Unbonded margin caused by a burr at a die edge

Problem

A silicon die of thickness t = 50 µm and length L = 5 mm is placed on a flat wafer for direct bonding. Dicing has left a burr of height H = 100 nm on the bonding face, along the whole of one edge. The die face is a (001) plane, and the edge with the burr runs along [1 −1 0]. A row of bond pads lies parallel to this edge at a distance b = 100 µm from it. The elastic constants of silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (compiled values, Oses 2018). The work of adhesion, which is the energy released per unit area when the two surfaces join, has the assumed value W = 0.1 J/m². Results that depend on W belong to this model interface.

Adopt the following premises.

1. The wafer is rigid and flat. The burr is a rigid ridge of vanishing width at the very edge, on which the die pivots freely. The pads are flush with the bonding face and have no mechanical effect.

2. The die is linearly elastic and free of stress when flat, and its slopes are small. The deformation does not vary along the edge, the strain along the edge is zero (plane strain), and the normal stress across the thickness is set to zero.

3. Adhesion has zero range: joined surfaces have gained the energy W per unit area, and separated surfaces exert no force on each other. The bond front moves freely to the position of least total energy.

4. Neither the burr nor the wafer transmits tangential force to the die. Weight, tool pressure and gas pressure are left out.

5. In parts (a) to (d) the die is a Kirchhoff plate, whose cross sections stay plane and normal to the midplane. This description is adopted for an open length a that exceeds t and lies well below L.

(a) Find the plane-strain modulus and the bending stiffness of the die.

(b) Derive the length a over which the die stays open next to the burr, and evaluate it.

(c) Find the load on the burr, the largest bending stress and the largest slope. Compare the energy of the bonded die with that of a die that rests on the burr without bonding.

(d) Find the gap at the pad row. What burr height would bring the bond front to the pads? What die thickness would do so with the original burr?

(e) Allow the die to deform in transverse shear, and find the open length and the admissible burr height again.

Solution

Let x run from the burr into the die, along [110], and let z point away from the wafer, along [001], with z = 0 in the midplane of the die. The gap between die and wafer is w(x). The die is open for 0 ≤ x < a and bonded for a ≤ x ≤ L. A prime denotes d/dx. Forces, moments and total energies are taken per unit length of the edge.

(a) Modulus and bending stiffness

Bending produces a strain ε along x and a strain ε₃₃ across the thickness. Referred to the cube axes, a strain ε along [110] has the tensor components ε₁₁ = ε₂₂ = ε₁₂ = ε/2. With ε₁₃ = ε₂₃ = 0, the elastic energy density of a cubic crystal is

u = ½C₁₁(ε₁₁² + ε₂₂² + ε₃₃²) + C₁₂(ε₁₁ε₂₂ + ε₂₂ε₃₃ + ε₃₃ε₁₁) + 2C₄₄ε₁₂².

Inserting the components gives

u = ½[(C₁₁ + C₁₂)/2 + C₄₄]ε² + C₁₂εε₃₃ + ½C₁₁ε₃₃².

The normal stress across the thickness, ∂u/∂ε₃₃, vanishes by premise 2. Hence ε₃₃ = −(C₁₂/C₁₁)ε and u = ½Eε², with the plane-strain modulus

E = (C₁₁ + C₁₂)/2 + C₄₄ − C₁₂²/C₁₁.  (1)

Its value is

E = 114.79 GPa + 79.51 GPa − 24.68 GPa = 169.6 GPa.

No tangential force acts on the die, so its midplane is unstretched and the Kirchhoff strain is ε = −zw″. Integrating ½Ez²w″² from z = −t/2 to t/2 gives the bending energy per unit area, ½Dw″², where

D = Et³/12 = 0.00177 N m.  (2)

The bending moment is defined as M = Dw″, and the bending stress is σ = Eε = −12Mz/t³.

(b) The open length

First hold a fixed. The bonded part is flat and stores no elastic energy, so the elastic energy is

U = (D/2) ∫₀ᵃ w″² dx.

The burr imposes w(0) = H. At the bond front w(a) = 0, and also w′(a) = 0, because a kink would have infinite bending energy. Two integrations by parts give the variation

δU = D[w″δw′ − w‴δw]₀ᵃ + D ∫₀ᵃ w⁗ δw dx.

The variation δw vanishes at both ends and δw′ vanishes at x = a, while δw′(0) is free because the die pivots on the burr. The condition δU = 0 therefore requires w⁗ = 0 in the open part and w″(0) = 0. The cubic that meets all four boundary conditions is

w(x) = H(1 − 3ξ/2 + ξ³/2) = (H/2)(1 − ξ)²(2 + ξ), with ξ = x/a.  (3)

The factored form shows that w is positive throughout the open part, so the die does not penetrate the wafer. The curvature is w″ = 3Hx/a³, and the stored energy is

U = (D/2)(9H²/a⁶)(a³/3) = 3DH²/(2a³).  (4)

Now let a vary. The bonded length is L − a, so the total energy, measured from that of an unbent and unbonded die, is

F(a) = 3DH²/(2a³) − W(L − a).  (5)

An advance of the front toward the burr gains adhesion energy and costs bending energy. The two balance where

dF/da = −9DH²/(2a⁴) + W = 0.

The second derivative, 18DH²/a⁵, is positive for every a > 0, so the root is the single minimum of F. Calling it a₀ and using (2),

a₀ = [9DH²/(2W)]^(1/4) = [3Et³H²/(8W)]^(1/4).  (6)

In SI units,

a₀⁴ = 3 × (1.696 × 10¹¹ Pa) × (5.00 × 10⁻⁵ m)³ × (1.00 × 10⁻⁷ m)² / (8 × 0.1 J/m²) = 7.95 × 10⁻¹⁶ m⁴.

The units follow from Pa = J/m³: the numerator is in J m² and the denominator in J/m². The fourth root is

a₀ = 168 µm.

The open margin is 1700 times as wide as the burr is high. It amounts to 3.36 die thicknesses and to 3.4 % of the die length, so the ordering of lengths in premise 5 is met. By (6), a₀ is proportional to H^(1/2), to t^(3/4) and to W^(−1/4). Doubling the assumed work of adhesion would reduce it to 141 µm.

(c) Load, stress, slope and energy

The upward force of the burr on the die is the derivative of the stored energy with respect to the height at fixed a:

P = ∂U/∂H = 3DH/a³.  (7)

At a = a₀, equation (6) turns this into

P = 2Wa₀/(3H) = 112 N/m.

The bending moment M = Dw″ = Px rises linearly from zero at the burr to its largest value at the bond front. Since (6) gives a₀² = 3H√(D/(2W)), that value is

M(a₀) = 3DH/a₀² = √(2DW) = 0.0188 N m per metre of edge.  (8)

Equation (8) states that the bending energy per unit area just ahead of the bonded part, M²/(2D), equals W. The largest bending stress occurs at the front, in the faces z = ±t/2, and it is tensile in the bonding face:

σ_max = 6M(a₀)/t² = √(6EW/t) = 45.1 MPa.  (9)

The burr height has dropped out. A higher burr lengthens the margin in such a way that the curvature at the front, 3H/a₀², stays the same.

The slope from (3) is w′ = −(3H/(2a))(1 − ξ²). Its magnitude is largest at the burr, where it equals 3H/(2a₀) = 8.93 × 10⁻⁴. This is below one part in a thousand, consistent with the small slopes of premise 2.

At the minimum, (4) and (6) give U = Wa₀/3 = 5.60 × 10⁻⁶ J/m. The total energy is then

F(a₀) = −W(L − 4a₀/3).  (10)

A straight die that leans on the burr and touches the wafer along its far edge has neither bending energy nor bonded area, so its energy is F = 0. The bonded state lies lower if L > 4a₀/3 = 224 µm, which the present die satisfies.

(d) The pad row

The pads lie at ξ = b/a₀ = 0.596, inside the open margin. Equation (3) gives the gap there:

w(b) = (100 nm/2) × (1 − 0.596)² × (2 + 0.596) = 21.2 nm.

The bond front reaches the pads if a₀ ≤ b. Solving (6) for the height at which a₀ = b gives the largest admissible burr,

H_max = b²√(8W/(3Et³)) = H(b/a₀)² = 35.5 nm.  (11)

If the burr keeps its original height and the die is thinned instead, the largest admissible thickness is

t_max = [8Wb⁴/(3EH²)]^(1/3) = t(b/a₀)^(4/3) = 25.1 µm.  (12)

In these two cases the open length is 2.0 and 4.0 times the respective die thickness, so both keep the ordering of premise 5.

(e) Transverse shear

Replace premise 5 by the Timoshenko description. Cross sections stay plane but turn through an angle θ(x) that is independent of w′. The displacement along x is −zθ, the shear strain is w′ − θ, and the bending moment is M = Dθ′. The elastic energy per unit area is

½Dθ′² + ½S(w′ − θ)².  (13)

We fix the shear stiffness S by the energy of the shear stress τ that balances the bending stress. The equilibrium condition ∂σ/∂x + ∂τ/∂z = 0, with σ = −12Mz/t³ and τ = 0 on both faces, gives

τ = −(3M′/(2t))(1 − 4z²/t²).

The modulus for shear in a plane that contains [001], between that axis and a direction normal to it, is C₄₄. The integral of τ²/(2C₄₄) over the thickness is 3M′²/(5C₄₄t). Equating it to M′²/(2S) gives S = 5C₄₄t/6. The two stiffnesses define a length

ℓ = √(D/S) = t√(E/(10C₄₄)) = 23.1 µm.  (14)

Variation of the energy (13) with respect to θ gives Dθ″ = −S(w′ − θ). In the open part, variation with respect to w shows that the shear force S(w′ − θ) is constant. With zero moment at the burr, these conditions give M = Px and S(w′ − θ) = −P, where the burr force P is still to be found. The open part thus stores

U_open = P²a³/(6D) + P²a/(2S).

In the bonded part w = 0, but the sections can still turn, because the interface transmits no tangential force. The equation for θ becomes ℓ²θ″ = θ. Taking the bonded part as semi-infinite, on the premise L − a ≫ ℓ, the decaying solution is

θ = θ(a) exp[−(x − a)/ℓ].

Continuity of the moment at the front requires −Dθ(a)/ℓ = Pa, so θ(a) = −Paℓ/D. Integrating (13) over the bonded part gives

U_bonded = Dθ(a)²/(2ℓ) = P²a²ℓ/(2D).

With 1/S = ℓ²/D, the sum of the two energies is

U = P²(a³ + 3a²ℓ + 3aℓ²)/(6D) = P²[(a + ℓ)³ − ℓ³]/(6D).

For a linear elastic body loaded by the single force P through the displacement H, Clapeyron's theorem gives U = PH/2. Therefore P = 3DH/[(a + ℓ)³ − ℓ³], and

U = 3DH²/{2[(a + ℓ)³ − ℓ³]},  (15)

which reduces to (4) for ℓ → 0. The balance −dU/da = W now reads

9DH²(a + ℓ)²/{2[(a + ℓ)³ − ℓ³]²} = W.

Taking the square root and using (6) gives

(a + ℓ)² − ℓ³/(a + ℓ) = a₀².  (16)

The left side increases monotonically and without bound from zero at a = 0, so there is a single root a_s. At this root dF/da changes from negative to positive, which makes it the minimum. The left side is smaller than (a + ℓ)², and it exceeds a² by aℓ(2a + 3ℓ)/(a + ℓ). The root is therefore bracketed:

a₀ − ℓ < a_s < a₀.

For small ℓ/a₀, put a + ℓ = a₀ in the term containing ℓ³ and expand the square root, which yields

a_s ≈ a₀ − ℓ + ℓ³/(2a₀²).  (17)

Here ℓ/a₀ = 0.138, and the three terms are 167.9 µm, −23.1 µm and 0.2 µm. Solving (16) numerically gives

a_s = 145.0 µm,

in agreement with (17) to better than one part in ten thousand. The shear-deformable die closes 22.9 µm nearer to the burr than the Kirchhoff plate, a reduction of the margin by 14 %. The pad row still lies in the open part.

Because a₀² is proportional to the burr height, setting a = b in (16) gives the admissible height in this model:

H_max,s = H[(b + ℓ)² − ℓ³/(b + ℓ)]/a₀² = 53.4 nm.

This exceeds the 35.5 nm found from (11). Since a_s < a₀ for every burr height and die thickness, a die that meets the limit (11) or (12) is bonded at the pad row in both models.

The burr height H is varied in the plot of the open length, with t = 50 µm and W = 0.1 J/m² held fixed. The Kirchhoff length a₀ grows as H^(1/2), and the length a_s with transverse shear lies below it by nearly ℓ = 23.1 µm over the whole range shown. The curves cross the pad distance b = 100 µm at H = 35.5 nm and H = 53.4 nm, respectively, and in each model a higher burr leaves the pad row open.

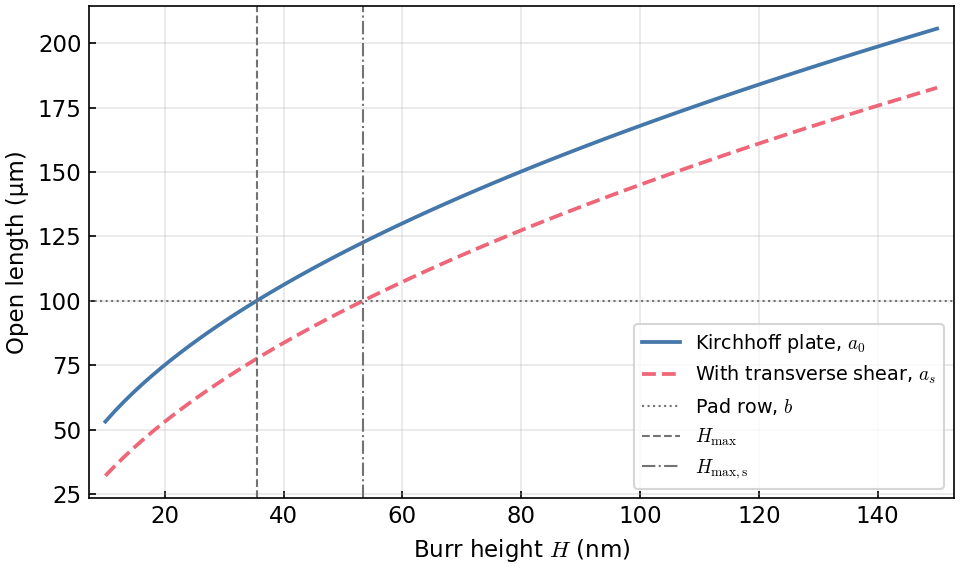

